# Adjoint impedance-field formula for dopant-induced threshold spread

## 1. Premises and conventions

A discretised device is described by a vector of unknowns $u$ that satisfies

$$F(u,V_G,m)=0 .$$

Here $V_G$ is the gate voltage, and $m_i$ is the number of dopants in cell $i$, of volume $v_i$. All other terminal voltages are held constant. The terminal current is $I(u)$. The premises are:

1. $F$ and $I$ are differentiable, with $m_i$ treated as a real variable in $F$.
2. The Jacobian $J=\partial F/\partial u$ is invertible at the mean doping.
3. The response to doping fluctuations is taken to first order.
4. The numbers $m_i$ are independent Poisson variables with mean $N_iv_i$, where $N_i$ is the mean dopant density in the cell.
5. The transconductance $g_m=dI/dV_G$ at mean doping is nonzero.

The threshold voltage is the gate voltage at which $I$ equals a fixed current $I_T$. All derivatives are evaluated at mean doping and at this current. The elementary charge $q$ is positive.

## 2. One adjoint solve for all dopant positions

Let $\delta m_i=m_i-N_iv_i$. Linearising $F=0$ gives

$$J\,\delta u=\sum_i s_i\,\delta m_i+s_G\,\delta V_G,\qquad s_i=-\frac{\partial F}{\partial m_i},\quad s_G=-\frac{\partial F}{\partial V_G}.$$

The current changes by $\delta I=c^{T}\delta u$, where $c=\partial I/\partial u$. Define the adjoint vector $a$ by

$$J^{T}a=c .$$

Transposing this equation gives $c^T=a^TJ$, hence

$$\delta I=a^{T}J\,\delta u=\sum_i k_i\,\delta m_i+g_m\,\delta V_G,\qquad k_i=a^{T}s_i,\quad g_m=a^{T}s_G .$$

The number $k_i$ is the current response to one added dopant in cell $i$. The vector $a$ does not depend on $i$, so one linear solve serves every dopant position and the transconductance as well. If $I$ also depends explicitly on $m_i$ or $V_G$, the chain rule adds $\partial I/\partial m_i$ to $k_i$ and $\partial I/\partial V_G$ to $g_m$.

## 3. From current response to threshold spread

At fixed current $\delta I=0$, and therefore

$$\delta V_G=-\frac{1}{g_m}\sum_i k_i\,\delta m_i .$$

Its mean is zero, because $\langle\delta m_i\rangle=0$. Independence removes the covariances between different cells, and a Poisson variable has a variance equal to its mean. Thus

$$\sigma_{V_G}^2=\frac{1}{g_m^2}\sum_i k_i^2\,N_iv_i .$$

Let the cells shrink while $k_i$ tends to a function $k(\mathbf r)$ for which the Riemann sum converges. Then

$$\boxed{\;\sigma_{V_G}^2=\frac{1}{g_m^2}\int N(\mathbf r)\,k(\mathbf r)^2\,d^3r\;}$$

With $N$ per volume and $k$ in amperes per dopant, the integral has the unit of current squared. For several independent dopant species, the integrals of the species add.

## 4. Model of the transistor on insulator

The formula is now evaluated for an n-channel transistor with a fully depleted silicon film above a p-type back plane. The depth $z$ increases downward from the front silicon surface:

| Region | Range of $z$ | Permittivity | Mean acceptor density |
|---|---|---|---|
| front oxide | $-t_o<z<0$ | $\varepsilon_o$ | 0 |
| silicon film | $0<z<t_s$ | $\varepsilon_s$ | $N_f$ |
| buried oxide | $t_s<z<z_b=t_s+t_b$ | $\varepsilon_o$ | 0 |
| depleted back plane | $z_b<z<z_w=z_b+w$ | $\varepsilon_s$ | $N_B$ |

The model has these premises:

- The gate covers a rectangle of length $L$, width $W$ and area $A=WL$. No electric flux crosses the side walls of the column beneath it.
- Acceptors in the film and in the depleted back plane are ionised. Below $z_w$ the back plane is neutral and defines $\psi=0$. The potential and its gradient vanish at the depletion edge.
- Electrons form a sheet at $z=0$ with mobility $\mu$ and density $n=n_*e^{\psi_s/U_T}$, where $\psi_s=\psi(z=0)$ and $U_T=k_BT/q$. Other mobile charge in the film and in the depletion region is left out.
- The current is taken to first order in the drain voltage $V_D$, so $n$ is the density at zero drain voltage.
- The potential at the gate plane is $V_G$ minus a constant.

## 5. The current as a functional of the potential

Let $\varphi(x,y)$ be the electron quasi-Fermi potential, with $\varphi=0$ at the source edge $x=0$ and $\varphi=V_D$ at the drain edge $x=L$. Continuity in the sheet reads

$$\nabla\cdot(\mu qn\nabla\varphi)=0,$$

with no flux through the edges $y=0$ and $y=W$. Multiplying by $\varphi$ and integrating by parts gives, for the current magnitude $I$,

$$IV_D=\int\mu qn\,|\nabla\varphi|^2\,dA .$$

At mean doping $n$ is uniform and $\varphi_0=V_Dx/L$. A small change $\delta n$ produces

$$V_D\,\delta I=\int\mu q\,\delta n\,|\nabla\varphi_0|^2dA+2\int\mu qn\,\nabla\varphi_0\cdot\nabla\delta\varphi\,dA .$$

The second integral vanishes. To see this, integrate it by parts: $\varphi_0$ obeys the continuity equation, $\delta\varphi=0$ at source and drain, and $\partial_y\varphi_0=0$ at the other edges. Since $|\nabla\varphi_0|=V_D/L$,

$$\delta I=\frac{\mu qV_D}{L^2}\int\delta n\,dA .$$

The Boltzmann relation gives $q\,\delta n=C_n\,\delta\psi_s$ with $C_n=qn/U_T$. Hence

$$\delta I=\beta\int\delta\psi_s\,dA,\qquad \beta=\frac{\mu V_DC_n}{L^2}.$$

This functional plays the part of $c$. It is a source of strength $\beta$, spread uniformly over the plane $z=0$.

## 6. The linearised Poisson equation

Write the Poisson equation as $F=-\nabla\cdot(\varepsilon\nabla\psi)-\rho=0$. The electron sheet has charge $-qn$ per area, which changes by $-C_n\delta\psi_s$. The linearised operator is therefore

$$J\,\delta\psi=-\nabla\cdot(\varepsilon\nabla\delta\psi)+C_n\,\delta(z)\,\delta\psi .$$

One added acceptor at $\mathbf r'$ gives $s=-q\,\delta^3(\mathbf r-\mathbf r')$.

The depletion edge moves by some $\delta w$, of first order in the perturbation. Both $\psi$ and its gradient vanish on the new edge, so $\psi$ at the old edge is of order $\delta w^2$. The charge gained or lost in the strip between the edges is of order $qN_B\delta w$ per area. It lies within a distance $|\delta w|$ of a plane at zero potential, so its effect on the potential elsewhere is also of order $\delta w^2$. To first order, the moving edge is thus replaced by the condition $\delta\psi=0$ at the old edge $z_w$.

For a function $v$ that vanishes at the gate and at $z_w$ and has no flux through the side walls, integration by parts gives

$$\int vJv\,d^3r=\int\varepsilon|\nabla v|^2d^3r+C_n\int_{z=0}v^2dA .$$

This is positive unless $v=0$. The operator is consequently invertible, and with these boundary conditions it equals its own transpose.

## 7. The adjoint potential

The adjoint function satisfies

$$-\nabla\cdot(\varepsilon\nabla a)+C_n\,\delta(z)\,a=\beta\,\delta(z),$$

with $a=0$ at the gate and at $z_w$, and no flux through the side walls. A solution that depends on $z$ alone meets all these conditions, and by invertibility it is the solution.

Away from $z=0$, $\varepsilon\,da/dz$ is constant on each side. Define the elastance, or inverse capacitance per area, between depth $z\ge0$ and the depletion edge:

$$S(z)=\int_z^{z_w}\frac{dz'}{\varepsilon(z')},\qquad S_0=S(0)=\frac{t_s}{\varepsilon_s}+\frac{t_b}{\varepsilon_o}+\frac{w}{\varepsilon_s}.$$

With $a_s=a(0)$, the two branches are

$$a(z)=a_s\left(1+\frac{z}{t_o}\right)\ \ (-t_o\le z\le0),\qquad a(z)=a_s\,g(z),\quad g(z)=\frac{S(z)}{S_0}\ \ (0\le z\le z_w).$$

Let $C_o=\varepsilon_o/t_o$ and $C_b=1/S_0$. Then $\varepsilon\,da/dz$ is $C_oa_s$ just above the sheet and $-C_ba_s$ just below it. Integrating the adjoint equation across the sheet gives

$$(C_o+C_b+C_n)\,a_s=\beta .$$

The current response to one acceptor at depth $z\ge0$ is

$$k(z)=\int a\,s\,d^3r=-q\,a_s\,g(z).$$

The negative sign states that an added acceptor lowers the electron current.

## 8. Transconductance and equivalent gate shift

The gate voltage enters as boundary data. With no added dopant, $J\delta\psi=0$ and $\delta\psi=\delta V_G$ at the gate. Green's identity gives

$$\delta I=\int(Ja)\,\delta\psi\,d^3r=-\oint\varepsilon\,\delta\psi\,\frac{\partial a}{\partial\nu}\,dA,$$

where $\nu$ is the outward normal coordinate. At the gate the outward direction is $-z$, so $\varepsilon\,\partial a/\partial\nu=-C_oa_s$. The other boundaries contribute nothing. Therefore

$$g_m=A\,C_o\,a_s=\mu V_D\frac WL\,\frac{C_nC_o}{C_o+C_b+C_n}.$$

The gate shift that restores the current after one acceptor is added at depth $z$ follows:

$$-\frac{k(z)}{g_m}=\frac{q}{AC_o}\,g(z).$$

The amplitude $a_s$ cancels. At a given $\psi_s$, the shift is thus independent of mobility, drain voltage and $C_n$. An acceptor at the front surface has weight $g=1$. The weight falls linearly within each layer and reaches zero at the depletion edge.

## 9. Operating point and a direct check of the weight

Let $\psi_T$ be the surface potential at current $I_T$. Gauss's law gives the downward displacement $qN_Bw$ at the top of the back plane and $qN_Bw+qN_f(t_s-z)$ in the film. Adding the potential drops yields

$$\psi_T=\frac{qN_Bw^2}{2\varepsilon_s}+qN_Bw\,S_1+\frac{qN_ft_s^2}{2\varepsilon_s},\qquad S_1=\frac{t_s}{\varepsilon_s}+\frac{t_b}{\varepsilon_o}.$$

The positive root is

$$w=\varepsilon_s\left[-S_1+\sqrt{S_1^2+\frac{2}{qN_B\varepsilon_s}\left(\psi_T-\frac{qN_ft_s^2}{2\varepsilon_s}\right)}\,\right].$$

The weight $g$ can be recovered from this nonlinear relation without the adjoint function. Add a uniform plane of $\eta$ acceptors per area at distance $y<w$ below the top of the back plane, and hold $\psi_s=\psi_T$. The plane adds a potential drop $q\eta(S_1+y/\varepsilon_s)$. Differentiating the fixed total drop at $\eta=0$ gives

$$N_B\frac{dw}{d\eta}\left(\frac{w}{\varepsilon_s}+S_1\right)+S_1+\frac{y}{\varepsilon_s}=0 .$$

The voltage across the front oxide changes with the total acceptor charge below it, so

$$\frac{dV_G}{d\eta}=\frac{q}{C_o}\left(1+N_B\frac{dw}{d\eta}\right)=\frac{q}{C_o}\,\frac{(w-y)/\varepsilon_s}{S_0}=\frac{q}{C_o}\,g(z_b+y).$$

One acceptor corresponds to $\eta=1/A$, because its response is independent of lateral position. This reproduces the shift of Section 8.

## 10. Closed form of the spread

Inserting the shift into the boxed formula gives

$$\sigma_{V_G}^2=\frac{q^2}{AC_o^2}\int_0^{z_w}N(z)\,g(z)^2\,dz .$$

Let $g_1=1-t_s/(\varepsilon_sS_0)$ be the weight at the bottom of the film, and $g_2=w/(\varepsilon_sS_0)$ the weight at the top of the back plane. A function that varies linearly from $p$ to $r$ across a layer has mean square $(p^2+pr+r^2)/3$. Hence

$$\boxed{\;\sigma_{V_G}^2=\frac{q^2}{AC_o^2}\left[N_ft_s\,\frac{1+g_1+g_1^2}{3}+N_Bw\,\frac{g_2^2}{3}\right]\;}$$

The first term is the film contribution $\sigma_f^2$ and the second is the back-plane contribution $\sigma_B^2$. Acceptors below the depletion edge contribute nothing in this model, since $a=0$ there.

## 11. Numerical illustration

The model transistor is at 300 K and has the following data:

| Quantity | Value |
|---|---|
| gate length $L$, width $W$ | 30 nm, 80 nm |
| front oxide $t_o$ | 1.2 nm |
| silicon film $t_s$ | 7 nm |
| buried oxide $t_b$ | 10 nm |
| film acceptors $N_f$ | 10¹⁶ cm⁻³ |
| back-plane acceptors $N_B$ | 10¹⁸ cm⁻³ |
| drain voltage $V_D$ | 10 mV |

The static dielectric constant of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). Both oxides have an assumed dielectric constant of 3.9. At threshold, the assumed surface potential is $\psi_T=$ 0.9 V and the assumed electron density is $n=$ 10¹¹ cm⁻²; together they fix $n_*$. The assumed mobility is 200 cm²/(V s).

**Operating point.** The depletion width is $w=$ 13.3 nm. The weights are $g_1=$ 0.861 at the bottom of the film and $g_2=$ 0.265 at the top of the back plane. The mean numbers of acceptors are 0.168 in the film and 32.0 in the depleted back plane.

**Adjoint response.** The transconductance is $g_m=$ 2.57 µA/V. One acceptor at the front surface changes the current by −5.96 nA, and one at the top of the back plane by −1.58 nA. Division by $-g_m$ gives gate shifts of 2.32 mV and 0.614 mV.

**Spread.** The integral of $Nk^2$ gives a current spread of 5.63 nA. Divided by $g_m$, it yields the threshold spread, with these contributions:

| Contribution | Standard deviation |
|---|---|
| film, $\sigma_f$ | 0.886 mV |
| back plane, $\sigma_B$ | 2.01 mV |
| total, $\sigma_{V_G}$ | 2.19 mV |

In this model the back plane contributes more than the film: its larger number of acceptors outweighs their smaller individual weight. The dopant-induced threshold spread is

$$\sigma_{V_G}=\sqrt{\sigma_f^2+\sigma_B^2}$$

with the value **2.19 mV**.

The plot below shows the total spread and its two contributions as the back-plane doping $N_B$ varies, with $\psi_T$ held at 0.9 V, $N_f$ at 10¹⁶ cm⁻³ and the gate area and layer thicknesses unchanged. Over this range a more heavily doped back plane gives a smaller threshold spread, because the depletion layer narrows and the weight $g_2$ falls. The film contribution changes little and becomes the larger one at the highest dopings.

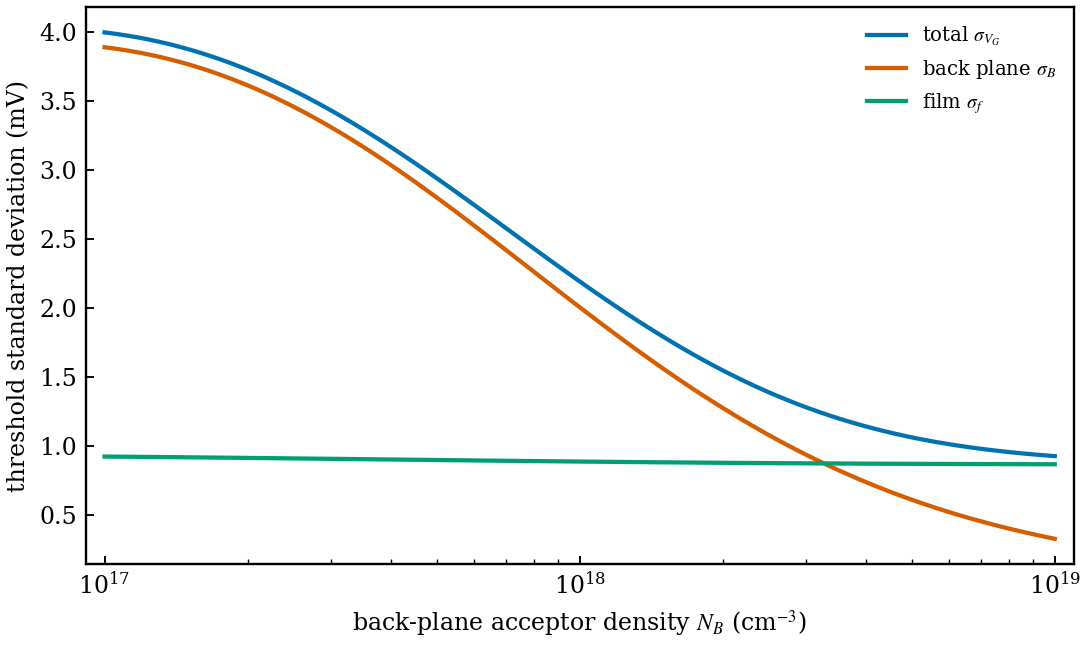

